\section{The generalised Bloch vector and the two spheres of the state body}

\subsection{Premises}

Consider a quantum system whose Hilbert space is complex and has finite dimension $d\ge 2$. A \emph{state} of the system is an operator $\rho$ that satisfies
\begin{equation}\label{eq:state}
\rho=\rho^\dagger,\qquad \operatorname{Tr}\rho=1,\qquad \langle\psi|\rho|\psi\rangle\ge 0\quad\text{for every unit vector }|\psi\rangle .
\end{equation}
Every such operator is admitted as a state, and the expectation value of an observable $A$ in it is $\langle A\rangle=\operatorname{Tr}\rho A$. A state is \emph{pure} if it is a projector of rank one, $P=|\psi\rangle\langle\psi|$. The state $\mathbf{1}/d$, where $\mathbf{1}$ is the identity, is called maximally mixed. Lengths and angles are measured with the Hilbert--Schmidt product $\operatorname{Tr}AB$, which is a real, positive definite inner product on the Hermitian operators. All balls are closed.

We use the letter $\rho$ for any Hermitian operator of unit trace, and call it a state when it also meets the third condition, positivity. By the spectral theorem there is an orthonormal basis $|e_k\rangle$ in which
\begin{equation}\label{eq:spectral}
\rho=\sum_{k=1}^{d}p_k\,|e_k\rangle\langle e_k|,\qquad p_1\le p_2\le\dots\le p_d,\qquad \sum_{k=1}^{d}p_k=1 .
\end{equation}
For a unit vector, $\langle\psi|\rho|\psi\rangle=\sum_k p_k|\langle e_k|\psi\rangle|^2$ is a weighted mean of the eigenvalues. It cannot fall below $p_1$, and it equals $p_1$ for $|\psi\rangle=|e_1\rangle$. Hence
\begin{equation}\label{eq:pmin}
p_1=\min_{\psi}\,\langle\psi|\rho|\psi\rangle ,
\end{equation}
and $\rho$ is a state if and only if $p_1\ge0$.

\subsection{The Bloch vector}

A Hermitian $d\times d$ matrix has $d$ real diagonal entries and $d(d-1)/2$ independent complex entries above the diagonal, which makes $d^2$ real parameters. The traceless Hermitian operators therefore form a real vector space of dimension $d^2-1$. In it we choose a basis $\lambda_a$ with
\begin{equation}\label{eq:norm}
\lambda_a=\lambda_a^\dagger,\qquad \operatorname{Tr}\lambda_a=0,\qquad \operatorname{Tr}\lambda_a\lambda_b=2\delta_{ab},\qquad a,b=1,\dots,d^2-1 .
\end{equation}
Such a basis can be built from any orthonormal basis $|1\rangle,\dots,|d\rangle$ of the Hilbert space. For $j<k$ and for $l=1,\dots,d-1$ define
\begin{equation}\label{eq:basis}
\begin{aligned}
S_{jk}&=|j\rangle\langle k|+|k\rangle\langle j|,\qquad
A_{jk}=-i\,|j\rangle\langle k|+i\,|k\rangle\langle j|,\\
D_l&=\sqrt{\frac{2}{l(l+1)}}\,\Bigl(\sum_{j=1}^{l}|j\rangle\langle j|-l\,|l+1\rangle\langle l+1|\Bigr).
\end{aligned}
\end{equation}
These are $d(d-1)+(d-1)=d^2-1$ traceless Hermitian operators. Both $S_{jk}^2$ and $A_{jk}^2$ equal $|j\rangle\langle j|+|k\rangle\langle k|$, which has trace 2, and $\operatorname{Tr}D_l^2=2(l+l^2)/[l(l+1)]=2$. Two of the operators that have no nonzero matrix position in common are orthogonal. Of the remaining pairs, $S_{jk}A_{jk}=i|j\rangle\langle j|-i|k\rangle\langle k|$ is traceless. For $l<l'$ the operator $D_{l'}$ acts as a multiple of the identity on the support of $D_l$, so that $\operatorname{Tr}D_lD_{l'}$ is proportional to $\operatorname{Tr}D_l=0$. This establishes \eqref{eq:norm}. For $d=2$ the three operators \eqref{eq:basis} are the Pauli matrices.

If $\rho$ is Hermitian with unit trace, $\rho-\mathbf{1}/d$ is Hermitian and traceless, and it has a unique expansion in the $\lambda_a$ with real coefficients. We write it as
\begin{equation}\label{eq:bloch}
\rho(\mathbf r)=\frac{\mathbf{1}}{d}+\frac12\,\mathbf r\cdot\boldsymbol\lambda,\qquad
\mathbf r\cdot\boldsymbol\lambda=\sum_{a=1}^{d^2-1}r_a\lambda_a .
\end{equation}
Multiplying by $\lambda_b$ and taking the trace with the help of \eqref{eq:norm} gives
\begin{equation}\label{eq:components}
r_b=\operatorname{Tr}\rho\lambda_b .
\end{equation}
The real vector $\mathbf r$ is the \emph{generalised Bloch vector}. For a state, its components are the expectation values of the observables $\lambda_a$. Equation \eqref{eq:bloch} satisfies the first two conditions in \eqref{eq:state} for every $\mathbf r$, and positivity selects the \emph{state body}
\begin{equation}\label{eq:body}
\mathcal B_d=\bigl\{\mathbf r\in\mathbb R^{d^2-1}:\ \rho(\mathbf r)\text{ is a state}\bigr\}.
\end{equation}
The origin belongs to $\mathcal B_d$ and represents the maximally mixed state.

Let $\rho$ and $\rho'$ have Bloch vectors $\mathbf r$ and $\mathbf r'$. In the trace of their product the terms linear in the $\lambda_a$ vanish, and
\begin{equation}\label{eq:overlap}
\operatorname{Tr}\rho\rho'=\frac{\operatorname{Tr}\mathbf{1}}{d^2}+\frac14\sum_{a,b}r_ar'_b\operatorname{Tr}\lambda_a\lambda_b
=\frac1d+\frac12\,\mathbf r\cdot\mathbf r' .
\end{equation}
Setting $\rho'=\rho$ relates the length of the Bloch vector to $\operatorname{Tr}\rho^2$, which for a state is called the purity:
\begin{equation}\label{eq:length}
|\mathbf r|^2=2\Bigl(\operatorname{Tr}\rho^2-\frac1d\Bigr).
\end{equation}
In the same way, $\rho-\rho'=\tfrac12(\mathbf r-\mathbf r')\cdot\boldsymbol\lambda$ gives
\begin{equation}\label{eq:distance}
|\mathbf r-\mathbf r'|^2=2\operatorname{Tr}(\rho-\rho')^2 .
\end{equation}
Positivity was not used in these three relations. The right-hand sides of \eqref{eq:length} and \eqref{eq:distance} contain no reference to the $\lambda_a$, so the radii found below are the same for every basis that obeys \eqref{eq:norm}.

Positivity itself can now be put in geometric form. Let $\mathbf v$ be the Bloch vector of a pure state $P=|\psi\rangle\langle\psi|$. Since $\langle\psi|\rho|\psi\rangle=\operatorname{Tr}\rho P$, equations \eqref{eq:state} and \eqref{eq:overlap} show that
\begin{equation}\label{eq:halfspace}
\mathbf r\in\mathcal B_d\quad\Longleftrightarrow\quad \frac1d+\frac12\,\mathbf r\cdot\mathbf v\ge0\quad\text{for every pure-state vector }\mathbf v .
\end{equation}
Each inequality defines a closed half-space. As an intersection of closed half-spaces, $\mathcal B_d$ is closed and convex.

\subsection{The circumscribed sphere}

Squaring the normalisation in \eqref{eq:spectral} gives
\begin{equation}\label{eq:purity}
1=\Bigl(\sum_k p_k\Bigr)^2=\operatorname{Tr}\rho^2+2\sum_{j<k}p_jp_k .
\end{equation}
For a state every product $p_jp_k$ is nonnegative, so $\operatorname{Tr}\rho^2\le1$. Equality requires all these products to vanish. A single eigenvalue is then nonzero and equal to 1, which means that the state is pure. Conversely, a pure state has $P^2=P$ and purity 1. By \eqref{eq:length}, every state therefore satisfies
\begin{equation}\label{eq:outer}
|\mathbf r|\le R_{\mathrm{out}},\qquad R_{\mathrm{out}}=\sqrt{\frac{2(d-1)}{d}},
\end{equation}
with equality if and only if it is pure.

To see that no smaller ball with another centre contains the body, take the projectors $P_1,\dots,P_d$ onto an orthonormal basis, with Bloch vectors $\mathbf v_1,\dots,\mathbf v_d$. They obey $\operatorname{Tr}P_jP_k=\delta_{jk}$ and $\sum_kP_k=\mathbf{1}$. Equations \eqref{eq:overlap} and \eqref{eq:components} turn these relations into
\begin{equation}\label{eq:simplex}
\mathbf v_j\cdot\mathbf v_k=2\Bigl(\delta_{jk}-\frac1d\Bigr),\qquad \sum_{k=1}^{d}\mathbf v_k=0 .
\end{equation}
The $\mathbf v_k$ are thus the vertices of a regular simplex centred at the origin. Their mean squared distance from an arbitrary point $\mathbf c$ is
\begin{equation}\label{eq:meansquare}
\frac1d\sum_k|\mathbf v_k-\mathbf c|^2
=R_{\mathrm{out}}^2-\frac2d\,\mathbf c\cdot\sum_k\mathbf v_k+|\mathbf c|^2
=R_{\mathrm{out}}^2+|\mathbf c|^2 .
\end{equation}
At least one vertex has a squared distance no smaller than this mean. A ball about $\mathbf c$ that contains $\mathcal B_d$ must then have a radius of at least $(R_{\mathrm{out}}^2+|\mathbf c|^2)^{1/2}$. The ball of radius $R_{\mathrm{out}}$ about the origin is consequently the unique smallest ball containing the state body. Its surface is the \emph{circumscribed sphere}.

\subsection{The extent of the body in a given direction}

Fix a unit vector $\mathbf n$ and follow the ray $\mathbf r=t\mathbf n$ with $t\ge0$. The operator $N=\mathbf n\cdot\boldsymbol\lambda$ is Hermitian, and by \eqref{eq:norm} its eigenvalues $\nu_1\le\dots\le\nu_d$ satisfy
\begin{equation}\label{eq:constraints}
\sum_k\nu_k=\operatorname{Tr}N=0,\qquad \sum_k\nu_k^2=\operatorname{Tr}N^2=2 .
\end{equation}
Conversely, every Hermitian operator with these two traces defines a unit vector $\mathbf n$. The eigenvalues sum to zero and do not all vanish, so the lowest is negative. We denote its magnitude by
\begin{equation}\label{eq:mu}
\mu(\mathbf n)=-\nu_1>0 .
\end{equation}
The operator $\rho(t\mathbf n)=\mathbf{1}/d+tN/2$ is diagonal in the eigenbasis of $N$, with eigenvalues $1/d+t\nu_k/2$. For $t\ge0$ the lowest of them is
\begin{equation}\label{eq:lowest}
p_1=\frac1d-\frac{t\,\mu(\mathbf n)}{2}.
\end{equation}
It decreases linearly along the ray and passes through zero once. The states on the ray therefore fill the segment
\begin{equation}\label{eq:tmax}
0\le t\le t_{\max}(\mathbf n),\qquad t_{\max}(\mathbf n)=\frac{2}{d\,\mu(\mathbf n)} .
\end{equation}
A ball about the origin lies in $\mathcal B_d$ if and only if its radius does not exceed $t_{\max}(\mathbf n)$ for any $\mathbf n$. To find the largest such ball we must maximise $\mu$ under the constraints \eqref{eq:constraints}.

\subsection{The inscribed sphere}

With $\nu_1=-\mu$, the other $d-1$ eigenvalues have the sum $\mu$, the mean $\mu/(d-1)$ and the sum of squares $2-\mu^2$. The sum of their squared deviations from the mean is
\begin{equation}\label{eq:variance}
\begin{aligned}
\sum_{k=2}^{d}\Bigl(\nu_k-\frac{\mu}{d-1}\Bigr)^2
&=(2-\mu^2)-\frac{2\mu^2}{d-1}+\frac{\mu^2}{d-1}\\
&=2-\frac{d}{d-1}\,\mu^2 .
\end{aligned}
\end{equation}
The left-hand side is nonnegative, and hence
\begin{equation}\label{eq:mubound}
\mu(\mathbf n)\le\sqrt{\frac{2(d-1)}{d}}=R_{\mathrm{out}} .
\end{equation}
Inserting this bound in \eqref{eq:tmax} gives, for every direction,
\begin{equation}\label{eq:inner}
t_{\max}(\mathbf n)\ge R_{\mathrm{in}},\qquad
R_{\mathrm{in}}=\frac{2}{d\,R_{\mathrm{out}}}=\sqrt{\frac{2}{d(d-1)}} .
\end{equation}
Every vector with $|\mathbf r|\le R_{\mathrm{in}}$ thus represents a state. By \eqref{eq:length}, the radius $R_{\mathrm{in}}$ corresponds to $\operatorname{Tr}\rho^2=1/d+1/[d(d-1)]=1/(d-1)$. We obtain a sufficient condition for positivity that requires no diagonalisation: for a Hermitian operator of unit trace,
\begin{equation}\label{eq:sufficient}
\operatorname{Tr}\rho^2\le\frac{1}{d-1}\quad\Longrightarrow\quad\rho\text{ is a state}.
\end{equation}

Equality holds in \eqref{eq:mubound} if and only if every term on the left of \eqref{eq:variance} vanishes, that is, if the upper $d-1$ eigenvalues coincide. With $P$ the rank-one projector belonging to $\nu_1$, the operator $N$ is then
\begin{equation}\label{eq:extremal}
N=-R_{\mathrm{out}}\,P+\frac{R_{\mathrm{out}}}{d-1}\,(\mathbf{1}-P).
\end{equation}
For any choice of the pure state $P$ this operator satisfies \eqref{eq:constraints}, so the bound is attained. At the end of the corresponding segment, $t=R_{\mathrm{in}}$, we use $R_{\mathrm{in}}R_{\mathrm{out}}=2/d$ to find
\begin{equation}\label{eq:contact}
\rho=\frac{\mathbf{1}}{d}-\frac{P}{d}+\frac{\mathbf{1}-P}{d(d-1)}=\frac{\mathbf{1}-P}{d-1}.
\end{equation}
This is the uniform mixture on the subspace orthogonal to one pure state. It has one zero eigenvalue, which by \eqref{eq:lowest} becomes negative when $t$ is increased further.

It remains to exclude a larger ball with another centre. The centre $\mathbf c$ of a ball contained in $\mathcal B_d$ is itself a state; let $p_1(\mathbf c)$ be its lowest eigenvalue and $s$ the radius of the ball. According to \eqref{eq:halfspace}, the ball lies in the body if and only if
\begin{equation}\label{eq:offcentre}
\frac1d+\frac12\,\mathbf c\cdot\mathbf v+\frac12\,\mathbf u\cdot\mathbf v\ge0
\end{equation}
for all pure-state vectors $\mathbf v$ and all displacements with $|\mathbf u|\le s$. By the Cauchy--Schwarz inequality, the last term has the minimum $-sR_{\mathrm{out}}/2$, reached when $\mathbf u$ has length $s$ and is antiparallel to $\mathbf v$. This minimum is the same for every $\mathbf v$. By \eqref{eq:pmin} and \eqref{eq:overlap}, the first two terms together have the minimum $p_1(\mathbf c)$ over $\mathbf v$. The largest admissible radius about $\mathbf c$ is therefore
\begin{equation}\label{eq:smax}
s_{\max}(\mathbf c)=\frac{2\,p_1(\mathbf c)}{R_{\mathrm{out}}}.
\end{equation}
It follows that a state is an interior point of $\mathcal B_d$ when all its eigenvalues are positive, and a boundary point when one of them vanishes.

The lowest of $d$ numbers that sum to 1 is at most $1/d$, and it equals $1/d$ if and only if all of them are equal. Hence $s_{\max}(\mathbf c)\le 2/(dR_{\mathrm{out}})=R_{\mathrm{in}}$, with equality if and only if $\mathbf c=0$. The ball of radius $R_{\mathrm{in}}$ about the origin is the unique largest ball contained in the state body. Its surface is the \emph{inscribed sphere}, and it touches the boundary of the body at the states \eqref{eq:contact}.

\subsection{The ratio of the radii}

Equations \eqref{eq:outer} and \eqref{eq:inner} combine into the result. For every finite $d\ge2$, with states defined by \eqref{eq:state} and the normalisation \eqref{eq:norm} and \eqref{eq:bloch},
\begin{equation}\label{eq:result}
\Bigl\{|\mathbf r|\le\sqrt{\tfrac{2}{d(d-1)}}\Bigr\}\ \subseteq\ \mathcal B_d\ \subseteq\ \Bigl\{|\mathbf r|\le\sqrt{\tfrac{2(d-1)}{d}}\Bigr\},
\end{equation}
and neither ball can be improved. Their radii have the ratio
\begin{equation}\label{eq:ratio}
\frac{R_{\mathrm{out}}}{R_{\mathrm{in}}}=\sqrt{\frac{2(d-1)}{d}\cdot\frac{d(d-1)}{2}}=d-1 .
\end{equation}
A different constant in place of the factor $1/2$ in \eqref{eq:bloch} would rescale both radii alike and leave this ratio unchanged.

Suppose that $\mathcal B_d$ is a ball of radius $s$ about some centre. It is then both a ball containing the body and a ball contained in it, so that $R_{\mathrm{out}}\le s\le R_{\mathrm{in}}$. By \eqref{eq:ratio} this requires $d=2$. Conversely, for $d=2$ both radii equal 1, and \eqref{eq:result} forces $\mathcal B_2$ to be the unit ball. In terms of \eqref{eq:constraints}, two eigenvalues with sum zero and sum of squares 2 must be $-1$ and $+1$, so $t_{\max}=1$ in every direction. \emph{The state body is a ball if and only if $d=2$.}

The points of contact with the two spheres lie opposite each other. On the line through the origin and a pure-state vector $\mathbf v$, equation \eqref{eq:bloch} reads
\begin{equation}\label{eq:line}
\rho(\epsilon\mathbf v)=(1-\epsilon)\,\frac{\mathbf{1}}{d}+\epsilon P ,
\end{equation}
with $\epsilon$ real. This operator has the eigenvalue $[1+(d-1)\epsilon]/d$ once and the eigenvalue $(1-\epsilon)/d$ with multiplicity $d-1$. It is a state if and only if
\begin{equation}\label{eq:range}
-\frac{1}{d-1}\le\epsilon\le1 .
\end{equation}
The upper end is the pure state $P$ on the circumscribed sphere, and the lower end is the state \eqref{eq:contact} on the inscribed sphere. The origin divides this chord in the ratio \eqref{eq:ratio}.

For $d\ge3$ and any length $t$ with $R_{\mathrm{in}}<t\le R_{\mathrm{out}}$, the vector $t\mathbf v/R_{\mathrm{out}}$ therefore represents a state while its negative does not. In the shell between the spheres, the length of a Bloch vector does not decide positivity, and the direction enters through \eqref{eq:tmax}. It also follows that the map $\mathbf r\mapsto-\kappa\mathbf r$ with $\kappa\ge0$ sends the body into itself if and only if $\kappa\le1/(d-1)$. The condition is necessary by \eqref{eq:range}, applied to the image of a pure state. It is sufficient because the image of any state then has a length of at most $R_{\mathrm{out}}/(d-1)=R_{\mathrm{in}}$.

\subsection{Illustration: the nuclear spin of an antimony donor in silicon}

Take the nucleus of a $^{123}$Sb donor in silicon, with the given spin $I=7/2$. Its spin state, with all other degrees of freedom traced out, acts on a space of dimension $d=2I+1=8$. The Bloch vector has $63$ components, and the two radii are
\begin{equation}\label{eq:numbers}
R_{\mathrm{out}}=1.323,\qquad R_{\mathrm{in}}=0.189,\qquad \frac{R_{\mathrm{out}}}{R_{\mathrm{in}}}=7.
\end{equation}
The purity is $1/8$ at the centre, $1/7$ on the inscribed sphere and 1 on the circumscribed sphere.

We measure spin in units of $\hbar$, so that $I_z$ has the eigenvalues $M=-7/2,\dots,7/2$, and construct directions from three traceless operators. The first is $P-\mathbf{1}/8$, where $P$ projects onto $M=7/2$. The second is the dipole operator $I_z$, with $\operatorname{Tr}I_z^2=I(I+1)(2I+1)/3=42$. The third is the quadrupole operator $Q=I_z^2-\tfrac13I(I+1)\mathbf{1}$. Its eigenvalues are $7$, $1$, $-3$ and $-5$ for $|M|=7/2$, $5/2$, $3/2$ and $1/2$, so that $\operatorname{Tr}Q^2=168$. Normalised according to \eqref{eq:constraints}, the three operators are
\begin{equation}\label{eq:directions}
N_P=\frac{2}{R_{\mathrm{out}}}\Bigl(P-\frac{\mathbf{1}}{8}\Bigr),\qquad
N_z=\sqrt{\frac{2}{\operatorname{Tr}I_z^2}}\;I_z,\qquad
N_Q=\sqrt{\frac{2}{\operatorname{Tr}Q^2}}\;Q .
\end{equation}

Suppose that the mean spin is specified as $\langle I_z\rangle=2$. By \eqref{eq:components}, this fixes the component of the Bloch vector along the direction of $N_z$ at $r_0=\operatorname{Tr}\rho N_z=0.436$. Setting all components orthogonal to that direction to zero produces the operator
\begin{equation}\label{eq:trial}
\rho_0=\frac{\mathbf{1}}{8}+\frac{r_0}{2}\,N_z=\frac{\mathbf{1}}{8}+\frac{\langle I_z\rangle}{\operatorname{Tr}I_z^2}\,I_z ,
\end{equation}
for which $\operatorname{Tr}\rho_0^2=0.220$. Since $R_{\mathrm{in}}<r_0<R_{\mathrm{out}}$, its Bloch vector lies in the shell where the direction matters. For five directions, the table lists $\mu$, the extent $t_{\max}$ from \eqref{eq:tmax}, and the lowest eigenvalue \eqref{eq:lowest} at the common length $t=r_0$.

\begin{center}
\begin{tabular}{lcccr}
\hline
$N$ & $\mu$ & $t_{\max}$ & $t_{\max}/R_{\mathrm{in}}$ & $p_1$ at $t=r_0$\\
\hline
$+N_P$ & $0.189$ & $1.323$ & $7.00$ & $0.0838$\\
$+N_Q$ & $0.546$ & $0.458$ & $2.42$ & $0.0060$\\
$+N_z$ & $0.764$ & $0.327$ & $1.73$ & $-0.0417$\\
$-N_Q$ & $0.764$ & $0.327$ & $1.73$ & $-0.0417$\\
$-N_P$ & $1.323$ & $0.189$ & $1.00$ & $-0.1637$\\
\hline
\end{tabular}
\end{center}

The first and last rows give the two ends of the chord \eqref{eq:range}. At $t=r_0$ all five operators have the same value of $\operatorname{Tr}\rho^2$, yet the first two are states and the other three are not. In particular $\rho_0$ is not a state. Its lowest eigenvalue is $1/8-I|\langle I_z\rangle|/\operatorname{Tr}I_z^2$, so an operator of the form \eqref{eq:trial} is positive if and only if $|\langle I_z\rangle|\le(I+1)/3=3/2$.

Compared at equal length $t$ for $d=8$, the five directions give lowest eigenvalues $p_1$ that fall from the common value $1/8$ at different rates, as the figure shows; only the lines for $+N_z$ and $-N_Q$ coincide. Each line crosses zero at its own $t_{\max}$, the steepest ($-N_P$) at $R_{\mathrm{in}}=0.189$ and the flattest ($+N_P$) at $R_{\mathrm{out}}=1.323$. At $t=r_0=0.436$ only the lines for $+N_P$ and, narrowly, $+N_Q$ are still above zero.

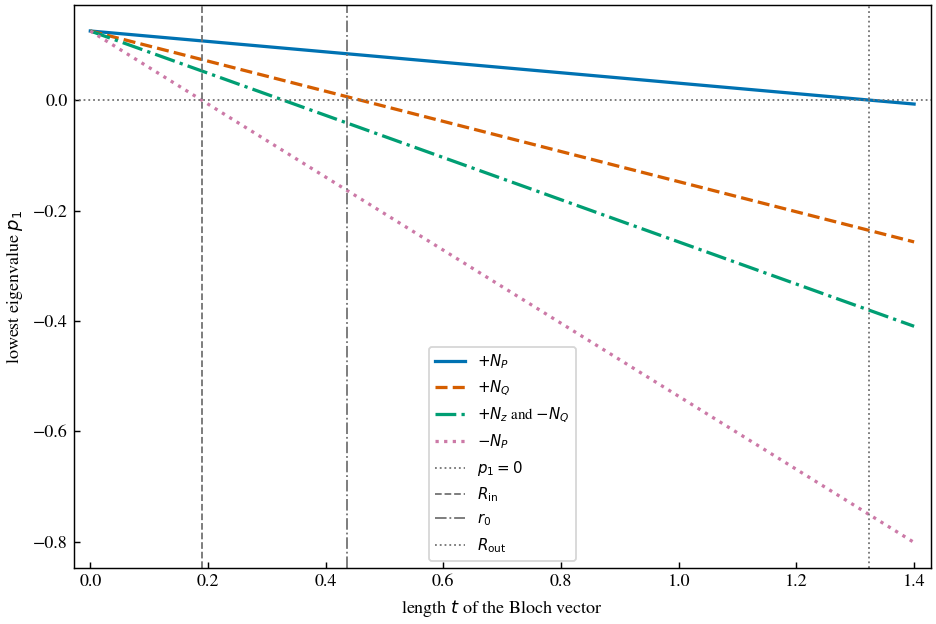

Every state of this nucleus with $\langle I_z\rangle=2$ must therefore have a nonzero Bloch component orthogonal to the dipole direction. One such state is \eqref{eq:line} with $\epsilon=\langle I_z\rangle/I=0.571$, which lies in the range \eqref{eq:range}. Its Bloch vector has the length $\epsilon R_{\mathrm{out}}=0.756$, made up of the component $0.436$ along the dipole direction and a component of length $0.617$ orthogonal to it.